# Margin comments on the von Neumann equation and the constant spectrum

**Conventions.** State spaces are finite-dimensional. The density operator $\rho$ is written in the Schrödinger picture, $e>0$ is the elementary charge, and entropy is $S=-\sum_k p_k\ln p_k$ over the eigenvalues $p_k$ of $\rho$, with $0\ln 0=0$.

### Beside "$\rho(t)=U\rho(0)U^\dagger$, hence the spectrum is constant"

Let a closed system have a Hermitian Hamiltonian $H$, which may depend on time. Its propagator obeys $i\hbar\,\dot U=HU$ with $U(0)=1$. The adjoint equation is $-i\hbar\,\dot U^\dagger=U^\dagger H$, so $U^\dagger U$ has zero derivative and stays equal to 1. The product rule then gives

$$i\hbar\,\dot\rho=HU\rho(0)U^\dagger-U\rho(0)U^\dagger H=[H,\rho].$$

The eigenvalues are constant because the characteristic polynomial is:

$$\det(\lambda-U\rho(0)U^\dagger)=\det\big(U(\lambda-\rho(0))U^\dagger\big)=\det(\lambda-\rho(0)).$$

Every $\mathrm{Tr}\,\rho^n$ and the entropy depend on the eigenvalues alone, so they are constant too. The premise to remember is that one $U$ acts on the whole of $\rho$.

### Beside "for two levels this is a rotation"

Write $\rho=\tfrac12(1+\mathbf r\cdot\boldsymbol\sigma)$ and $H=\tfrac{\hbar}{2}\boldsymbol\Omega\cdot\boldsymbol\sigma$. The Pauli matrices satisfy $[\boldsymbol\Omega\cdot\boldsymbol\sigma,\mathbf r\cdot\boldsymbol\sigma]=2i(\boldsymbol\Omega\times\mathbf r)\cdot\boldsymbol\sigma$. The von Neumann equation becomes

$$\tfrac{i\hbar}{2}\,\dot{\mathbf r}\cdot\boldsymbol\sigma=\tfrac{i\hbar}{2}(\boldsymbol\Omega\times\mathbf r)\cdot\boldsymbol\sigma,\qquad\text{so}\qquad \dot{\mathbf r}=\boldsymbol\Omega\times\mathbf r .$$

The eigenvalues of $\rho$ are $(1\pm|\mathbf r|)/2$. A constant spectrum therefore means a constant length $|\mathbf r|$.

### Beside "the field mixes 2s and 2p"

Take one electron bound to a fixed core of charge $+e$, with effective mass $m$ and relative permittivity $\kappa$. The hydrogen atom has $m=m_e$ and $\kappa=1$; a hydrogenic donor in a model semiconductor has other values. The Bohr radius is $a=4\pi\varepsilon_0\kappa\hbar^2/(me^2)$.

The model keeps the $n=2$ level, degenerate without a field, and leaves out spin and radiation. A uniform field $F$ along $+z$ adds $eFz$ to the electron's Hamiltonian. This term conserves the magnetic quantum number and changes parity, so within $n=2$ it connects 2s to 2p$_0$ and nothing else. With

$$\psi_{2s}=\frac{(2-r/a)\,e^{-r/2a}}{4\sqrt{2\pi a^3}},\qquad \psi_{2p_0}=\frac{(r/a)\,e^{-r/2a}\cos\theta}{4\sqrt{2\pi a^3}},$$

the integral is

$$\langle 2s|z|2p_0\rangle=\frac{a}{24}(2\cdot4!-5!)=-3a .$$

Choose $|s\rangle=|2s\rangle$ and $|p\rangle=-|2p_0\rangle$ as the upper and lower basis states. Up to a constant, the Hamiltonian is then $3eaF\,\sigma_x$. Starting in 2s, the Bloch vector turns about $x$ at the rate $6eaF/\hbar$, and the 2s population beats at that angular frequency.

### Beside "a charge sits nearby"

Now let a charge $+e$ occupy one of two sites on the negative $z$ axis, at distances $\ell_1<\ell_2$ from the core. It does not tunnel between them. Its field at the core points along $+z$ and is taken as uniform over the orbit:

$$f_j=\frac{e}{4\pi\varepsilon_0\kappa\,\ell_j^2}.$$

Let $\tau_z=+1$ label the near site and $\tau_z=-1$ the far one. With $\bar F=F+(f_1+f_2)/2$, the Hamiltonian of electron and charge together is

$$H=\tfrac{\hbar}{2}\big(\omega\,\sigma_x\otimes1+\delta\,\sigma_x\otimes\tau_z+\nu\,1\otimes\tau_z\big),\qquad \omega=\frac{6ea\bar F}{\hbar},\quad \delta=\frac{3ea(f_1-f_2)}{\hbar}.$$

Here $\hbar\nu$ is the energy difference of the two sites. The initial state is $|s\rangle\otimes(|1\rangle+|2\rangle)/\sqrt2$, where $|1\rangle$ and $|2\rangle$ are the near and far sites. The question is the 2s population after ten beat periods, at $t=10\cdot2\pi/\omega$.

### Wrong attempt (the answer below is false)

> The electron has the density operator $\rho_A=\mathrm{Tr}_B\,\rho$, where $B$ is the charge. Both sites are equally likely, so $\langle\tau_z\rangle=0$ and the electron's mean Hamiltonian is $\bar H=\tfrac{\hbar}{2}\omega\sigma_x$. A density operator obeys the von Neumann equation, therefore
>
> $$i\hbar\,\dot\rho_A=[\bar H,\rho_A].\qquad(\text{W})$$
>
> With $\mathbf r(0)=\hat{\mathbf z}$ this gives $\mathbf r=(0,-\sin\omega t,\cos\omega t)$ and
>
> $$P_{2s}=\tfrac12(1+\cos\omega t).$$
>
> The length of $\mathbf r$ stays 1, the electron stays pure, and its entropy stays zero. After ten periods the electron is in 2s with probability 1.

### The symptom

Tune the applied field to $F=-(f_1+f_2)/2$, so that $\omega=0$. The wrong attempt now says that the electron never leaves 2s.

Yet with the charge on the near site the electron sees the field $+(f_1-f_2)/2$, and with the charge on the far site it sees $-(f_1-f_2)/2$. Either field makes the 2s population equal to $\tfrac12(1+\cos\delta t)$, since the cosine is even. Because $\tau_z$ commutes with $H$, the population for the superposed charge is the average of these two equal results. The electron does leave 2s. A mean field of zero has been mistaken for no field.

### The faulty line

The fault is line (W). The von Neumann equation holds for the closed pair, so the equation for $\rho_A$ has to come from its partial trace. Term by term:

- The term in $\omega$ acts on the electron alone and gives $\tfrac{\hbar}{2}\omega[\sigma_x,\rho_A]$.
- The term in $\nu$ acts on the charge alone and vanishes, since operators on $B$ may be cycled under $\mathrm{Tr}_B$.
- The interaction gives $\tfrac{\hbar}{2}\delta[\sigma_x,G]$ with $G=\mathrm{Tr}_B\big((1\otimes\tau_z)\rho\big)$.

Hence

$$i\hbar\,\dot\rho_A=\tfrac{\hbar}{2}\omega[\sigma_x,\rho_A]+\tfrac{\hbar}{2}\delta[\sigma_x,G].$$

The wrong attempt put $G=\langle\tau_z\rangle\rho_A=0$. That replacement is valid for a product state $\rho=\rho_A\otimes\rho_B$, which is the state at $t=0$. The interaction then builds correlations, and $G$ does not stay zero. It is a second operator, which $\rho_A$ does not determine.

### The mended derivation

Since $\tau_z$ is conserved, the propagator is block diagonal in the site of the charge. The electron's state is the equal-weight average of two rotations:

$$\mathbf r=\tfrac12(\mathbf r_++\mathbf r_-),\qquad \mathbf r_\pm=\big(0,-\sin(\omega\pm\delta)t,\cos(\omega\pm\delta)t\big).$$

The addition theorems give

$$\mathbf r=\cos\delta t\,(0,-\sin\omega t,\cos\omega t),\qquad P_{2s}=\tfrac12(1+\cos\delta t\cos\omega t).$$

As a check, set $G=\tfrac12\mathbf s\cdot\boldsymbol\sigma$ with

$$\mathbf s=\tfrac12(\mathbf r_+-\mathbf r_-)=-\sin\delta t\,(0,\cos\omega t,\sin\omega t).$$

The traced equation then reads

$$\dot{\mathbf r}=\omega\,\hat{\mathbf x}\times\mathbf r+\delta\,\hat{\mathbf x}\times\mathbf s,$$

and the two vectors satisfy it. The first term turns $\mathbf r$; the second changes its length.

The spectrum of the electron's state is therefore not constant:

$$p_\pm=\tfrac12(1\pm|\cos\delta t|),\qquad \mathrm{Tr}\,\rho_A^2=\tfrac12(1+\cos^2\delta t).$$

At $\delta t=\pi/2$ the electron is maximally mixed and its entropy is $\ln2$. At $\delta t=\pi$ it is pure again.

### Beside "but the entropy was supposed to be conserved"

It is conserved, for the pair. The joint state starts pure and stays pure, with eigenvalues 1, 0, 0, 0. By the Schmidt decomposition, the two parts of a pure state have the same nonzero eigenvalues. The charge therefore gains as much entropy as the electron, and the two entropies do not add up to that of the pair.

### Beside "the slip passes a test at short times"

The derivative of the purity is

$$\frac{d}{dt}\mathrm{Tr}\,\rho_A^2=-\frac{\delta}{2}\sin2\delta t ,$$

which vanishes at $t=0$. A check of the first derivative at the start cannot expose line (W); the second derivative, $-\delta^2$, can.

### The size of the error

After ten beat periods $\cos\omega t=1$. The wrong population is 1 and the right one is $\tfrac12(1+\cos\delta t)$. The wrong answer is too high by

$$\Delta P=\sin^2\frac{\delta t}{2}=\sin^2\!\left(\frac{5\pi(f_1-f_2)}{\bar F}\right).$$

The Bohr radius has cancelled: at a fixed number of beats, the ratio of fields sets the error. The beats first lose their full contrast at $t=\pi/(2\delta)$, after $\bar F/\big(2(f_1-f_2)\big)$ periods.

The table evaluates this for the hydrogen atom and for the model donor, whose charge may be read as a two-site trap. The applied fields and distances are assumed, as are the donor's $\kappa=$ 12 and $m/m_e=$ 0.07.

| Quantity | Hydrogen atom | Model donor |
|---|---|---|
| Applied field $F$ (V/m), assumed | 10⁷ | 2000 |
| Near distance $\ell_1$ (nm), assumed | 40 | 800 |
| Far distance $\ell_2$ (nm), assumed | 50 | 1000 |
| Bohr radius $a$ (nm) | 0.0529 | 9.07 |
| Field difference $f_1-f_2$ (V/m) | 3.24 × 10⁵ | 67.5 |
| Beat period $2\pi/\omega$ (ps) | 1.21 | 35.3 |
| Periods until contrast is lost | 16.6 | 16.0 |
| 2s population after ten periods, wrong | 1 | 1 |
| 2s population after ten periods, right | 0.792 | 0.777 |
| Error $\Delta P$ | 0.208 | 0.223 |
| Electron entropy after ten periods, wrong | 0 | 0 |
| Electron entropy after ten periods, right | 0.512 | 0.531 |

In both models the error in the population exceeds one tenth, although the two possible fields of the charge differ by less than a twentieth of $\bar F$. The small difference matters because its phase $\delta t$ grows with every beat.

The 2s population at whole and at half-odd beat periods, with smooth curves drawn through these instants, is plotted against time for the hydrogen atom with $F=$ 10⁷ V/m, $\ell_1=$ 40 nm and $\ell_2=$ 50 nm. The wrong values stay at 1 and 0, while the right ones approach each other, meet at ½ after 16.6 periods, where the contrast is lost, and then separate again with their roles exchanged.

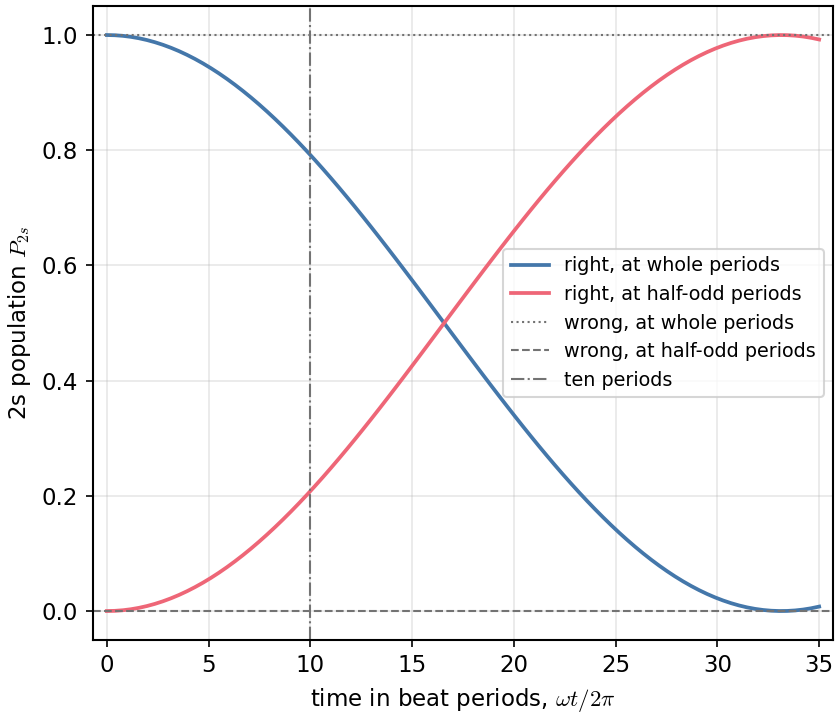

### Beside "when may the closed equation be used for a part?"

Two cases follow from the traced equation:

- **No interaction.** If $\delta=0$, the term with $G$ is absent, and the electron's spectrum is constant even if the initial state is correlated.
- **A definite site.** If the charge is on one site, $G=\pm\rho_A$. The electron then obeys a von Neumann equation with $\omega\pm\delta$ in place of $\omega$, and it stays pure if it starts pure.

An unknown but definite site does not rescue line (W). An equal mixture of the two sites gives the same average of $\mathbf r_+$ and $\mathbf r_-$, hence the same loss of contrast. The pair then has the constant eigenvalues ½, ½, 0, 0, while the electron's eigenvalues still vary.